Dear Ingrid,

Hydrogen present during growth raises the Mg content of a GaN layer because it enters as a positive ion and shifts the charge balance in favour of the negative acceptor. In the equilibrium model below, the concentration of ionised Mg rises by the factor $\sqrt{1+B}$, where $B$ is the ratio of hydrogen ions to holes at the growth temperature. The hole concentration falls by the same factor. Neither statement needs heavy doping, so both apply to your lightly doped layers. The seven problems below build this up and end with a layer grown at 1350 K.

The premises are these. The layer is in equilibrium with its surroundings at the growth temperature $T$. Electrons and holes are non-degenerate, with concentrations $n$ and $p$. Defects are dilute and interact through the common Fermi level, apart from the pairs introduced in Problem 5. The charged species are electrons, holes, Mg acceptors $\mathrm{Mg}^-$ on Ga sites and hydrogen donors $\mathrm{H}^+$. The layer is neutral at each point. Square brackets denote concentrations per volume, and the Fermi energy $E_F$ is measured upwards from the valence band edge.

\subsection*{Problem 1: Where the two constants come from}

Show that, at fixed temperature and fixed chemical potentials of the growth species, $[\mathrm{Mg}^-]\,p$ and $[\mathrm{H}^+]/p$ do not depend on the Fermi level. Find how the second constant varies with the partial pressure $P$ of hydrogen gas.

\textbf{Solution.} For a parabolic band of density-of-states mass $m$, the density of states at energy $E$ inside the band is $(2m/\hbar^2)^{3/2}\sqrt{E}/(2\pi^2)$, spin included. Integrating it with the Boltzmann factor $e^{-E/k_BT}$ gives the effective density of states
\begin{equation}
N=2\left(\frac{2\pi m k_BT}{h^2}\right)^{3/2}.
\label{dos}
\end{equation}
With $N_v$ for the valence band, $N_c$ for the conduction band and $E_g$ for the gap,
\begin{equation}
p=N_v e^{-E_F/k_BT},\qquad n=N_c e^{-(E_g-E_F)/k_BT}.
\label{carriers}
\end{equation}
The Fermi energy cancels in the product:
\begin{equation}
np=n_i^2=N_cN_v e^{-E_g/k_BT}.
\label{ni}
\end{equation}

A dilute defect has the concentration $N_d e^{-G/k_BT}$, where $N_d$ counts its configurations per volume and $G$ is its formation free energy. Forming $\mathrm{Mg}^-$ takes one electron from the Fermi level, so $G=g_M-E_F$. Forming $\mathrm{H}^+$ gives one electron to the Fermi level, so $G=g_H+E_F$. Here $g_M$ and $g_H$ are the formation free energies with the Fermi level at the valence band edge. Using (\ref{carriers}) for the holes,
\begin{equation}
[\mathrm{Mg}^-]\,p=N_MN_v e^{-g_M/k_BT}\equiv A,\qquad
\frac{[\mathrm{H}^+]}{p}=\frac{N_H}{N_v}e^{-g_H/k_BT}\equiv B.
\label{AB}
\end{equation}
Both right-hand sides are free of $E_F$. The constant $A$ has the unit of a concentration squared, and $B$ is a pure number.

The chemical potentials sit inside $g_M$ and $g_H$. A substitutional Mg atom comes from the gas and sends one Ga atom to its reservoir, so $A$ is proportional to $e^{(\mu_{\rm Mg}-\mu_{\rm Ga})/k_BT}$. It measures the Mg supply. A hydrogen atom in equilibrium with ideal $\mathrm{H_2}$ gas has half the chemical potential of the molecule, which contains the term $\tfrac12 k_BT\ln P$. Therefore
\begin{equation}
B=\beta\sqrt{P},
\label{pressure}
\end{equation}
with $\beta$ fixed by the temperature.

\subsection*{Problem 2: Magnesium without hydrogen}

Set $B=0$. Find $p$ and $[\mathrm{Mg}^-]$, and determine how strongly the Mg content responds to the Mg supply.

\textbf{Solution.} Neutrality requires $p=n+[\mathrm{Mg}^-]$. Inserting $n=n_i^2/p$ and $[\mathrm{Mg}^-]=A/p$ gives $p^2=A+n_i^2$. With the subscript 0 for hydrogen-free growth,
\begin{equation}
p_0=\sqrt{A+n_i^2},\qquad [\mathrm{Mg}^-]_0=\frac{A}{\sqrt{A+n_i^2}}.
\label{nohyd}
\end{equation}
The response to the supply is the logarithmic slope
\begin{equation}
\alpha=\frac{d\ln[\mathrm{Mg}^-]_0}{d\ln A}=1-\frac{A}{2(A+n_i^2)}=\frac{A+2n_i^2}{2(A+n_i^2)}.
\label{alpha}
\end{equation}

For $A\ll n_i^2$ the slope tends to 1. Thermally generated carriers then fix the Fermi level, and each increase of the supply passes in full to the Mg content. For $A\gg n_i^2$ the slope tends to $1/2$. The acceptors then create the holes that hold back further acceptors, and $[\mathrm{Mg}^-]_0$ tends to $\sqrt A$. At $A=n_i^2$ the slope is $3/4$, midway between the two limits. A layer with $A$ comparable to $n_i^2$ therefore needs the full expression (\ref{nohyd}).

\subsection*{Problem 3: Magnesium with hydrogen}

Now let $B>0$ at unchanged $A$ and $T$. Find $p$ and $[\mathrm{Mg}^-]$, compare them with the hydrogen-free values, and express the change as a shift of the Fermi level.

\textbf{Solution.} The neutrality condition now contains two positive and two negative species:
\begin{equation}
p+[\mathrm{H}^+]=n+[\mathrm{Mg}^-].
\label{neutral}
\end{equation}
In terms of $p$ it reads $(1+B)\,p=(A+n_i^2)/p$. The left side rises with $p$ and the right side falls, so there is one positive solution:
\begin{equation}
p=\sqrt{\frac{A+n_i^2}{1+B}},\qquad
[\mathrm{Mg}^-]=A\sqrt{\frac{1+B}{A+n_i^2}}.
\label{main}
\end{equation}
Division by (\ref{nohyd}) gives
\begin{equation}
\frac{[\mathrm{Mg}^-]}{[\mathrm{Mg}^-]_0}=\frac{p_0}{p}=\sqrt{1+B}.
\label{factor}
\end{equation}

The sum $A+n_i^2$ has cancelled. The enhancement is therefore the same for light and heavy doping, at given $B$. The reason can be read from the neutrality condition. Both positive species are proportional to $p$, and both negative species are proportional to $1/p$. Hydrogen multiplies the positive side by $1+B$ at given $p$, and balance returns when $p$ has fallen by the square root of that number. The ratio $A/n_i^2$ decides how the negative charge is divided between electrons and acceptors, and this division stays fixed as hydrogen is added.

Since $p\propto e^{-E_F/k_BT}$, the Fermi level rises by
\begin{equation}
\Delta E_F=\tfrac12 k_BT\ln(1+B).
\label{shift}
\end{equation}
The formation free energy of $\mathrm{Mg}^-$ falls by the same amount, and its Boltzmann factor reproduces (\ref{factor}).

The pressure dependence follows from (\ref{pressure}):
\begin{equation}
\frac{d\ln[\mathrm{Mg}^-]}{d\ln P}=\frac{B}{4(1+B)}.
\label{pslope}
\end{equation}
The slope rises from 0 at small $B$ towards $1/4$ at large $B$. The supply exponent $\alpha$ of Problem 2 is unchanged, because $\sqrt{1+B}$ does not contain $A$.

\subsection*{Problem 4: Which ion is in the majority?}

Find the ratio of hydrogen ions to Mg ions. At which $B$ are they equal, and what happens to the carriers there?

\textbf{Solution.} Write $r=A/n_i^2$. From (\ref{AB}) and (\ref{main}),
\begin{equation}
\frac{[\mathrm{H}^+]}{[\mathrm{Mg}^-]}=\frac{Bp^2}{A}=\frac{B}{1+B}\left(1+\frac1r\right).
\label{hratio}
\end{equation}
Setting this to 1 gives $B(r+1)=r(1+B)$, hence
\begin{equation}
B=r.
\label{threshold}
\end{equation}

Neutrality links the ions to the carriers through $[\mathrm{Mg}^-]-[\mathrm{H}^+]=p-n$. The crossing of the two ion concentrations is thus also the crossing from $p>n$ to $n>p$. The carrier ratio confirms it:
\begin{equation}
\frac np=\frac{n_i^2}{p^2}=\frac{1+B}{1+r}.
\label{np}
\end{equation}

For $r\gg1$ and $B\ll r$, the holes exceed the electrons, and the ion ratio (\ref{hratio}) is close to $B/(1+B)$, which is below 1. For $r$ near 1, a value of $B$ of a few is enough to make hydrogen the majority ion. Light doping thus leaves the enhancement factor alone but changes the balance between donors and acceptors.

\subsection*{Problem 5: Neutral magnesium and neutral pairs}

A chemical analysis counts every Mg atom, charged or not. Let neutral acceptors and neutral Mg--H pairs form according to
\begin{equation}
[\mathrm{Mg}^0]=K_0[\mathrm{Mg}^-]\,p,\qquad
[\mathrm{MgH}]=K[\mathrm{Mg}^-][\mathrm{H}^+],
\label{pairs}
\end{equation}
where $K_0$ and $K$ depend on temperature. How does the enhancement of the total Mg content differ from $\sqrt{1+B}$?

\textbf{Solution.} Inserting (\ref{AB}) gives $[\mathrm{Mg}^0]=K_0A$ and $[\mathrm{MgH}]=KAB$. The hole concentration has cancelled in both. Neutral species do not enter the neutrality condition, so (\ref{main}) remains valid for the ions. The total Mg content with hydrogen is $A/p+K_0A+KAB$, and without hydrogen it is $A/p_0+K_0A$. Their ratio is
\begin{equation}
S=\frac{\sqrt{1+B}+(K_0+KB)\,p_0}{1+K_0p_0}.
\label{total}
\end{equation}
To compare it with the ionic factor, write $s=\sqrt{1+B}$, so that $B=(s-1)(s+1)$. Then
\begin{equation}
S-s=\frac{p_0\,(s-1)\left[K(s+1)-K_0\right]}{1+K_0p_0}.
\label{excess}
\end{equation}

Neutral acceptors dilute the enhancement, since their number does not respond to hydrogen. Pairs add to it, since their number is proportional to $B$. The pairs prevail when $K(s+1)>K_0$. The total factor returns to $\sqrt{1+B}$ when both $K_0p_0$ and $KBp_0$ are small compared with 1.

Pairs contain one atom of each kind, so they drop out of the difference between total Mg and total H:
\begin{equation}
[\mathrm{Mg}]_{\rm tot}-[\mathrm{H}]_{\rm tot}=p-n+K_0A.
\label{difference}
\end{equation}
Two chemical concentrations measured on a layer that has kept its growth composition therefore give the carrier imbalance at the growth temperature, once $K_0A$ is small compared with $|p-n|$.

\subsection*{Problem 6: Finding $B$ from growth runs}

Suppose that neutral species can be neglected and that $A$ and $T$ are the same in all runs. You can compare (a) a run under hydrogen with a hydrogen-free run, or (b) a run at pressure $P$ with one at $4P$. Find $B$ at pressure $P$ from each ratio of Mg concentrations. Which comparison passes less error to $B$?

\textbf{Solution.} In case (a) the ratio is $u=\sqrt{1+B}$, so
\begin{equation}
B=u^2-1,\qquad \frac{\delta B}{B}=\frac{2(1+B)}{B}\,\frac{\delta u}{u}
\label{runa}
\end{equation}
to first order in the error $\delta u$.

In case (b) the pressure step doubles $B$, by (\ref{pressure}). The ratio $q$ obeys $q^2(1+B)=1+2B$, which gives
\begin{equation}
B=\frac{q^2-1}{2-q^2}.
\label{runb}
\end{equation}
The ratio $q$ lies between 1 and $\sqrt2$. Differentiation with respect to $q^2$ gives $dB/d(q^2)=1/(2-q^2)^2=(1+B)^2$, and with $q^2=(1+2B)/(1+B)$ the relative error becomes
\begin{equation}
\frac{\delta B}{B}=\frac{2(1+2B)(1+B)}{B}\,\frac{\delta q}{q}.
\label{errb}
\end{equation}

For equal relative errors of the ratios, comparison (b) magnifies the error by $1+2B$ more than comparison (a). At large $B$, $q$ saturates at $\sqrt2$ while $u$ keeps growing. The amplification in (\ref{errb}) is smallest at $B=1/\sqrt2$, where it equals $2(3+2\sqrt2)$, or 11.7. The hydrogen-free reference run is the better choice for every $B>0$ under these premises.

\subsection*{Problem 7: A lightly doped layer at the growth temperature}

Take GaN at 1350 K with an assumed supply ratio $r=A/n_i^2$ of 1.5. Compare growth without hydrogen with growth at two hydrogen pressures, for which $B$ is assumed to be 1 and 8. Find all charged species, check the neglect of neutral ones, and determine the acceptor density after hydrogen has been removed.

\textbf{Solution.} \emph{Intrinsic concentration.} The compiled band gap of GaN at 300 K is 3.44 eV (Wing 2021). An assumed narrowing of 0.6 eV between 300 K and the growth temperature leaves 2.84 eV. The assumed density-of-states masses are 0.2 free-electron masses for electrons and 1.5 for holes. Equation (\ref{dos}) then gives $N_c$ as 2.14 × 10¹⁹ cm$^{-3}$ and $N_v$ as 4.40 × 10²⁰ cm$^{-3}$. From (\ref{ni}), $n_i$ is 4.85 × 10¹⁴ cm$^{-3}$, and the supply constant $A=rn_i^2$ is 3.53 × 10²⁹ cm$^{-6}$. These concentrations belong to the model with its assumed parameters.

\emph{Charged species.} Equations (\ref{AB}) and (\ref{main}) give the following concentrations in cm$^{-3}$.

\begin{center}
\begin{tabular}{lllll}
$B$ & $p$ & $n$ & $[\mathrm{Mg}^-]$ & $[\mathrm{H}^+]$\\
\hline
0 & 7.68 × 10¹⁴ & 3.07 × 10¹⁴ & 4.61 × 10¹⁴ & 0\\
1 & 5.43 × 10¹⁴ & 4.34 × 10¹⁴ & 6.51 × 10¹⁴ & 5.43 × 10¹⁴\\
8 & 2.56 × 10¹⁴ & 9.21 × 10¹⁴ & 1.38 × 10¹⁵ & 2.05 × 10¹⁵
\end{tabular}
\end{center}

In each row $n$ and $p$ are below one thousandth of $N_c$ and $N_v$, in line with the non-degenerate premise. The Mg content rises by the factor 1.41 in the second row and 3 in the third, relative to the first. The hole concentration falls by the same factors. At the higher pressure the Fermi level lies 128 meV above its hydrogen-free position.

By (\ref{pressure}), the lower hydrogen pressure is 0.0156 of the higher one. By (\ref{threshold}), hydrogen becomes the majority ion when $B$ exceeds 1.5. The second row lies below this threshold and has $p>n$. The third row lies above it and has $n>p$, although the dopant supplied is an acceptor.

The two ion curves cross at the same $B$ as the two carrier curves, at the marked value $B=r$, and $[\mathrm{Mg}^-]$ and $n$ rise in parallel while $p$ falls. Plotted are the four concentrations at the growth temperature against $B$, with $T$ held at 1350 K and $r$ at 1.5.

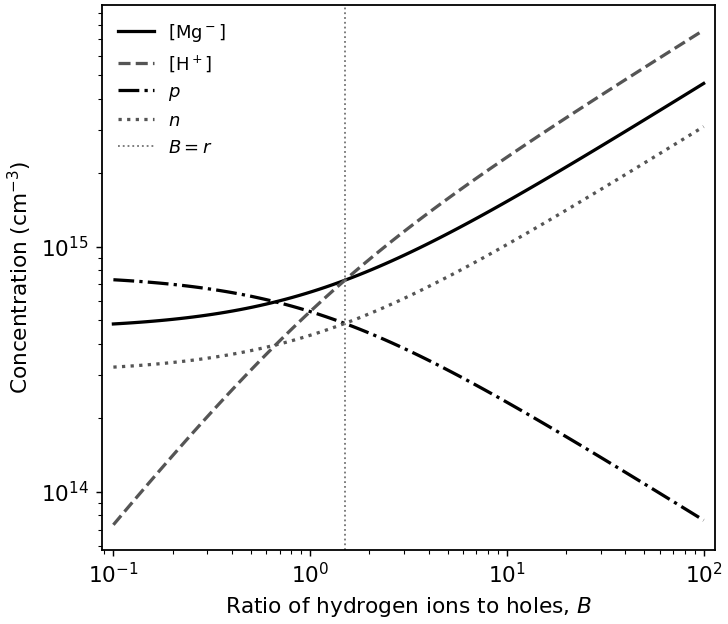

\emph{What light doping changes.} If $n_i^2$ were dropped beside $A$, equation (\ref{main}) would give $[\mathrm{Mg}^-]=\sqrt{A(1+B)}$. This is too large by the factor $\sqrt{1+1/r}$, which is 1.29 here, and $p$ would be too small by the same factor. The error is common to all three rows, so it cancels in the enhancement. The supply exponent (\ref{alpha}) is 0.700, between the limits 1 and $1/2$.

The ratios $p/n_i$, $n/n_i$, $[\mathrm{Mg}^-]/n_i$ and $[\mathrm{H}^+]/n_i$ depend on $r$ and $B$ alone. A different assumed gap at the same $r$ and $B$ would multiply every nonzero concentration in the table by one common factor and leave the enhancement unchanged.

\emph{Neutral species.} Take both $K_0$ and $K$ to be 1 × 10⁻¹⁹ cm$^3$, an assumed value. In the third row, neutral acceptors amount to 2.56 × 10⁻⁵ of the ionised Mg, and pairs to 2.05 × 10⁻⁴. Both fractions are below one thousandth. The total Mg content therefore follows the ionic factor to within one part in a thousand.

\emph{After growth.} Suppose that the layer of the third row is cooled with its Mg and H content unchanged. Hydrogen donors then outnumber Mg acceptors by 6.65 × 10¹⁴ cm$^{-3}$. If a later step removes all hydrogen while the Mg stays in place, the acceptor density is the Mg content itself, 1.38 × 10¹⁵ cm$^{-3}$ when neutral forms are neglected. Growth without hydrogen at the same Mg supply would have left 4.61 × 10¹⁴ cm$^{-3}$. The gain from growing under hydrogen and removing it afterwards is thus the full factor $\sqrt{1+B}$.

\emph{Measuring $B$.} At the higher pressure, a relative error in the Mg ratio is magnified 2.25 times when the reference run is free of hydrogen, by (\ref{runa}). It is magnified 38.2 times when the second run has four times the hydrogen pressure, by (\ref{errb}). For your layers, the run without hydrogen at fixed Mg supply and temperature is the one that determines $B$.

Yours,

Martin